# Thermal stress in an ingot with constant axial temperature curvature

**Conventions.** I use cylindrical coordinates $(r,\theta,z)$ with $z$ along the axis of a solid cylinder of radius $R$. Tension is positive. The solid is isotropic and linearly thermoelastic, with constant expansion coefficient $\alpha$, Young's modulus $E$ and Poisson ratio $\nu$, where $-1<\nu<1/2$. Strains are small and body forces are zero. $T$ is measured from the uniform temperature at which the body is free of stress. The side surface carries no traction, and no net axial force acts. The displacement is $u$ along $r$ and $w$ along $z$.

My target is the stress field for

$$T=T_0+gz+a\left(\frac{z^2}{2}-\frac{r^2}{4}\right),$$

with constant $T_0$, $g$ and $a$.

## Problem 1. What does the curvature mean?

Show that this $T$ is a steady conduction field for constant conductivity $k$. Find the heat flux through the side and the temperature difference between axis and surface.

**Solution.** Steady conduction without heat sources requires $\nabla^2T=0$. The two parts of the Laplacian are

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right)=\frac1r\frac{\partial}{\partial r}\left(-\frac{ar^2}{2}\right)=-a,\qquad \frac{\partial^2T}{\partial z^2}=a,$$

and they cancel. So $a$ is the axial curvature of the temperature, and it fixes the radial profile as well.

The radial heat flux is

$$q_r=-k\frac{\partial T}{\partial r}=\frac{kar}{2}.$$

For $a>0$ heat leaves through the side. Per unit length the loss is $2\pi R\,q_r(R)=\pi R^2ka$, which equals the rate at which the axial heat flow $-\pi R^2k\,\partial T/\partial z$ falls along $z$. In each cross-section the axis is hotter than the surface by

$$T(0,z)-T(R,z)=\frac{aR^2}{4}.$$

## Problem 2. Which part of the temperature field causes stress?

Test whether the free thermal strain, $\alpha T$ in each direction and no shear, can come from a continuous displacement.

**Solution.** For an axisymmetric displacement without twist,

$$\varepsilon_r=\frac{\partial u}{\partial r},\quad \varepsilon_\theta=\frac ur,\quad \varepsilon_z=\frac{\partial w}{\partial z},\quad \gamma_{rz}=\frac{\partial u}{\partial z}+\frac{\partial w}{\partial r}.$$

The first two strains share the function $u$, so they obey

$$\varepsilon_r=\frac{\partial(r\varepsilon_\theta)}{\partial r}.$$

If both equal $\alpha T$, this becomes $r\,\partial T/\partial r=0$. My field has $\partial T/\partial r=-ar/2$, so free expansion is impossible for $a\neq0$.

For $a=0$ it is possible. The displacement

$$u=\alpha r(T_0+gz),\qquad w=\alpha T_0z+\frac{\alpha g}{2}(z^2-r^2)$$

gives $\varepsilon_r=\varepsilon_\theta=\varepsilon_z=\alpha(T_0+gz)$ and $\gamma_{rz}=\alpha gr-\alpha gr=0$. A uniform axial gradient therefore bends the cross-sections into paraboloids without stress. The stress I am looking for is proportional to $a$ and independent of $g$ and $T_0$.

## Problem 3. How does the axial curvature enter the axial stress?

Try normal stresses $\sigma_r,\sigma_\theta,\sigma_z$ that depend on $r$ alone, with $\tau_{rz}=0$. Find the relation between $\sigma_z$ and the other two.

**Solution.** Hooke's law with thermal strain reads

$$\varepsilon_\theta=\frac{\sigma_\theta-\nu(\sigma_r+\sigma_z)}{E}+\alpha T,$$

and cyclically for the other directions. The stresses do not depend on $z$, so the $z$-dependent part of $u=r\varepsilon_\theta$ comes from $T$:

$$u=\alpha r\left(T_0+gz+\frac{az^2}{2}\right)+f(r).$$

Zero shear stress means $\gamma_{rz}=0$, hence

$$\frac{\partial w}{\partial r}=-\frac{\partial u}{\partial z}=-\alpha r(g+az).$$

Integration over $r$ gives

$$w=-\frac{\alpha r^2}{2}(g+az)+h(z),\qquad \varepsilon_z=-\frac{\alpha ar^2}{2}+h'(z).$$

I set this equal to Hooke's law for $\varepsilon_z$. The $z$-dependent terms match if $h'=\alpha(T_0+gz+az^2/2)+c$, with a constant $c$. What remains is

$$\frac{\sigma_z-\nu(\sigma_r+\sigma_\theta)}{E}=c-\frac{\alpha ar^2}{2}+\frac{\alpha ar^2}{4}=c-\frac{\alpha ar^2}{4}.$$

The term $-\alpha ar^2/2$ is the strain of cross-sections whose bending changes along $z$. It is twice the radial part of the free thermal strain, $-\alpha ar^2/4$. For $a>0$ the outer material is therefore shortened by more than its lower temperature asks for.

## Problem 4. What are the radial and hoop stresses?

Use the relation from Problem 3, radial equilibrium and the compatibility condition from Problem 2.

**Solution.** I eliminate $\sigma_z$ from the in-plane strains. Apart from the common part $\alpha(T_0+gz+az^2/2)$, which satisfies compatibility by itself, they are

$$\frac fr=\frac{1+\nu}{E}\left[(1-\nu)\sigma_\theta-\nu\sigma_r\right]-\nu c-(1-\nu)\frac{\alpha ar^2}{4},$$

$$f'=\frac{1+\nu}{E}\left[(1-\nu)\sigma_r-\nu\sigma_\theta\right]-\nu c-(1-\nu)\frac{\alpha ar^2}{4}.$$

Their difference must equal $r\,(f/r)'$. A prime on a function of $r$ means $d/dr$. This gives

$$\frac{1+\nu}{E}(\sigma_r-\sigma_\theta)=r\left\{\frac{1+\nu}{E}\left[(1-\nu)\sigma_\theta'-\nu\sigma_r'\right]-(1-\nu)\frac{\alpha ar}{2}\right\}.$$

Radial equilibrium is $\sigma_\theta=(r\sigma_r)'$, so $\sigma_r-\sigma_\theta=-r\sigma_r'$. I insert this, divide by $r$ and collect terms. A factor $1-\nu$ cancels:

$$(\sigma_r+\sigma_\theta)'=\frac{\alpha Ear}{2(1+\nu)}.$$

One integration gives

$$\sigma_r+\sigma_\theta=\frac{\alpha Ear^2}{4(1+\nu)}+C.$$

By equilibrium the left side is also $(r^2\sigma_r)'/r$. A second integration, with finite stress on the axis, yields

$$\sigma_r=\frac{\alpha Ear^2}{16(1+\nu)}+\frac C2.$$

The free side requires $\sigma_r(R)=0$, so $C=-\alpha EaR^2/[8(1+\nu)]$. The results are

$$\sigma_r=\frac{\alpha Ea(r^2-R^2)}{16(1+\nu)},\qquad \sigma_\theta=\frac{\alpha Ea(3r^2-R^2)}{16(1+\nu)}.$$

As a check on the balance of forces, $\int_0^R\sigma_\theta\,dr=[r\sigma_r]_0^R=0$. The hoop stress pulls the two halves of the cylinder together near the surface as strongly as it pushes them apart inside, for $a>0$.

## Problem 5. What is the axial stress?

Determine the constant $c$ from the absence of a net axial force, and verify the complete solution through its displacement.

**Solution.** Problems 3 and 4 together give

$$\sigma_z=\nu C+Ec+\alpha Ear^2\left[\frac{\nu}{4(1+\nu)}-\frac14\right]=\nu C+Ec-\frac{\alpha Ear^2}{4(1+\nu)}.$$

The average of $r^2$ over the cross-section is $R^2/2$. The net force vanishes if the constant part equals $\alpha EaR^2/[8(1+\nu)]$, so

$$\boxed{\sigma_z=\frac{\alpha Ea(R^2-2r^2)}{8(1+\nu)}},\qquad c=\frac{\alpha aR^2}{8}.$$

Putting the stresses back into $f/r$ removes $\nu$ and leaves $f=-\alpha ar(r^2+R^2)/16$. Up to a rigid motion the displacement is

$$u=\alpha r\left(T_0+gz+\frac{az^2}{2}\right)-\frac{\alpha ar(r^2+R^2)}{16},$$

$$w=\alpha T_0z+\frac{\alpha g}{2}(z^2-r^2)+\alpha a\left(\frac{z^3}{6}-\frac{zr^2}{2}+\frac{R^2z}{8}\right).$$

Differentiating these functions reproduces all three normal strains of Hooke's law and zero shear. The trial form of Problem 3 thus satisfies every field equation and the side condition.

On a flat end the solution would need the traction $\sigma_z(r)$. This traction has no resultant force, and by axial symmetry it has no moment. Removing it to obtain free ends adds a self-balanced load there. By Saint-Venant's principle the added stress decays with distance from the ends, so the formulas hold in a long cylinder away from them.

## Problem 6. Where is the shear largest?

Express the stresses through their surface value. Find the largest shear stress and the von Mises stress across the radius for $a>0$.

**Solution.** Let $p=r^2/R^2$ and

$$S=\frac{\alpha EaR^2}{8(1+\nu)}=\frac{\alpha GaR^2}{4},\qquad G=\frac{E}{2(1+\nu)}.$$

Then

$$\sigma_r=\frac S2(p-1),\qquad \sigma_\theta=\frac S2(3p-1),\qquad \sigma_z=S(1-2p).$$

At the surface $\sigma_\theta=S$ and $\sigma_z=-S$, equal and opposite. On the axis $\sigma_r=\sigma_\theta=-S/2$ and $\sigma_z=S$. The three stresses add to zero at every radius, so the hydrostatic stress vanishes and the whole field is available to drive shear.

The principal stress differences are

$$\sigma_\theta-\sigma_r=Sp,\qquad \sigma_z-\sigma_r=\frac S2(3-5p),\qquad \sigma_\theta-\sigma_z=\frac S2(7p-3).$$

Each is linear in $p$, so its largest magnitude lies at $p=0$ or $p=1$. The greatest of these is $\sigma_\theta-\sigma_z=2S$ at the surface. The maximum shear stress is half of it:

$$\tau_{\max}=S.$$

It acts on planes whose normals lie midway between the hoop and axial directions.

The von Mises stress follows from half the sum of the squared differences:

$$\sigma_{\mathrm{vM}}=\frac S2\sqrt{39p^2-36p+9}.$$

The polynomial is convex, with its minimum at $p=6/13$. The von Mises stress is $3S/2$ on the axis, falls to a minimum inside, and reaches its largest value $S\sqrt3$ at the surface.

The stresses in units of $S$ are plotted against $r/R$ for $a>0$. From the axis outwards the hoop stress turns from compression to tension and the axial stress from tension to compression, while the radial stress stays compressive and vanishes at the surface. The von Mises stress has its minimum at $r/R=$ 0.68, close to where the hoop and axial curves cross.

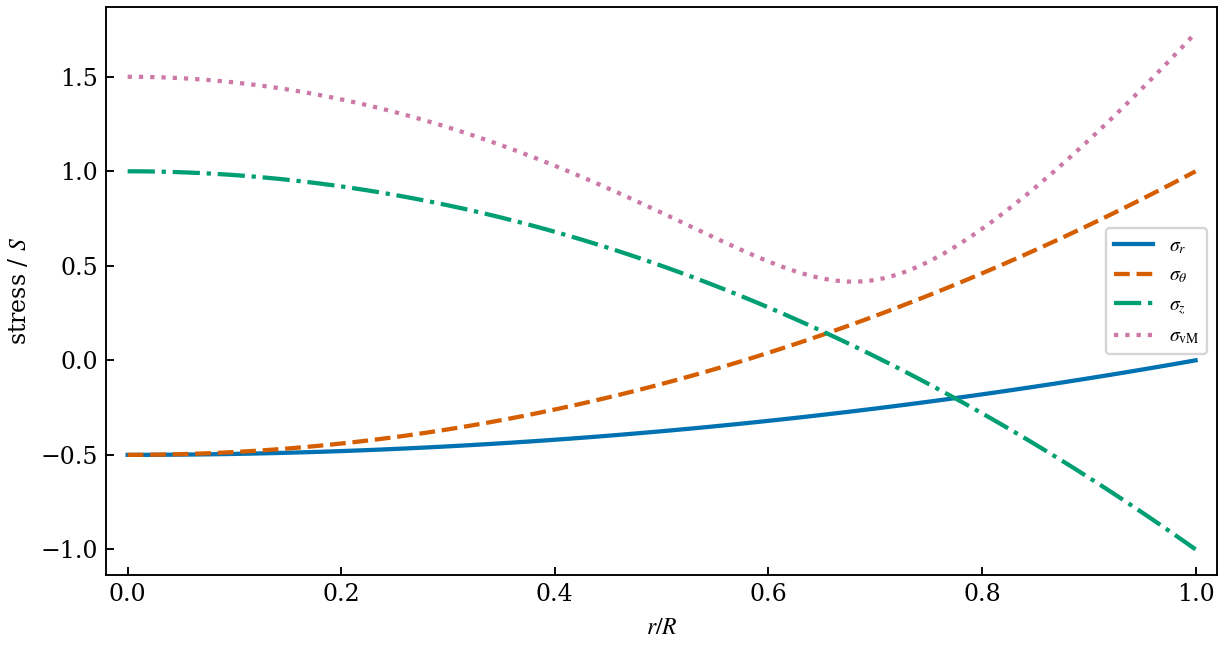

## Problem 7. Can the radial temperature profile be used alone?

A tempting shortcut inserts $T=-ar^2/4$ into the standard formula for a long free cylinder whose temperature depends on $r$ alone,

$$\sigma_z^{(r)}=\frac{\alpha E}{1-\nu}\left(\bar T-T\right),\qquad \bar T=\frac{2}{R^2}\int_0^RTr\,dr.$$

Compare the outcome with Problem 5.

**Solution.** The mean is $\bar T=-aR^2/8$, so the shortcut gives

$$\sigma_z^{(r)}=\frac{\alpha Ea(2r^2-R^2)}{8(1-\nu)}=-\frac{1+\nu}{1-\nu}\,\sigma_z.$$

The sign is reversed. For $a>0$ the shortcut predicts axial tension at the surface, where the conduction field produces axial compression. The missing piece is $az^2/2$: through $\gamma_{rz}=0$ it adds the axial strain $-\alpha ar^2/2$ found in Problem 3. The radial profile and the axial curvature belong to one harmonic field and have to enter together.

## Problem 8. What stress does the silicon ingot carry?

Apply the result to an ingot of diameter 300 mm with $a=$ 10000 K/m². Then find the curvature that keeps the maximum shear stress at an assumed ceiling of 2 MPa.

**Solution.** The radius is $R=$ 150 mm. The compiled elastic constants are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). The compiled linear expansion is 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). I hold these values constant through the ingot, so the stresses below belong to a cylinder with these constants.

The derivation needs an isotropic solid. I replace the cubic crystal by one with the Hill shear modulus, the mean of the Voigt and Reuss averages:

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},\qquad G=\frac{G_V+G_R}{2}.$$

These are 68.0 GPa, 64.9 GPa and 66.5 GPa. With the bulk modulus $B=(C_{11}+2C_{12})/3=$ 97.8 GPa, the other two constants are

$$E=\frac{9BG}{3B+G},\qquad \nu=\frac{3B-2G}{2(3B+G)},$$

or $E=$ 163 GPa and $\nu=$ 0.223.

The axis is hotter than the surface by $aR^2/4=$ 56.2 K. The surface stress scale is

$$S=\frac{\alpha EaR^2}{8(1+\nu)},$$

which gives $S=$ 9.72 MPa. The Reuss and Voigt moduli in place of $G$ would give 9.49 MPa and 9.95 MPa.

Across the radius the stresses, in MPa, are:

| $r/R$ | $\sigma_r$ | $\sigma_\theta$ | $\sigma_z$ | $\sigma_{\mathrm{vM}}$ |
|---|---|---|---|---|
| 0 | −4.86 | −4.86 | 9.72 | 14.6 |
| 1/2 | −3.65 | −1.22 | 4.86 | 7.59 |
| 1 | 0 | 9.72 | −9.72 | 16.8 |

The surface is in hoop tension and in axial compression of the same size, and its maximum shear stress is 9.72 MPa.

For the assumed ceiling $\tau_c$ I set $S=\tau_c$ and solve for the curvature:

$$a_c=\frac{4\tau_c}{\alpha GR^2}.$$

This gives $a_c=$ 2060 K/m² for the model. The axis-to-surface temperature difference is then $a_cR^2/4=\tau_c/(\alpha G)$, or 11.6 K. This difference does not contain $R$: at a fixed shear ceiling a thicker ingot is allowed the same radial temperature difference, while its permitted axial curvature falls as $1/R^2$.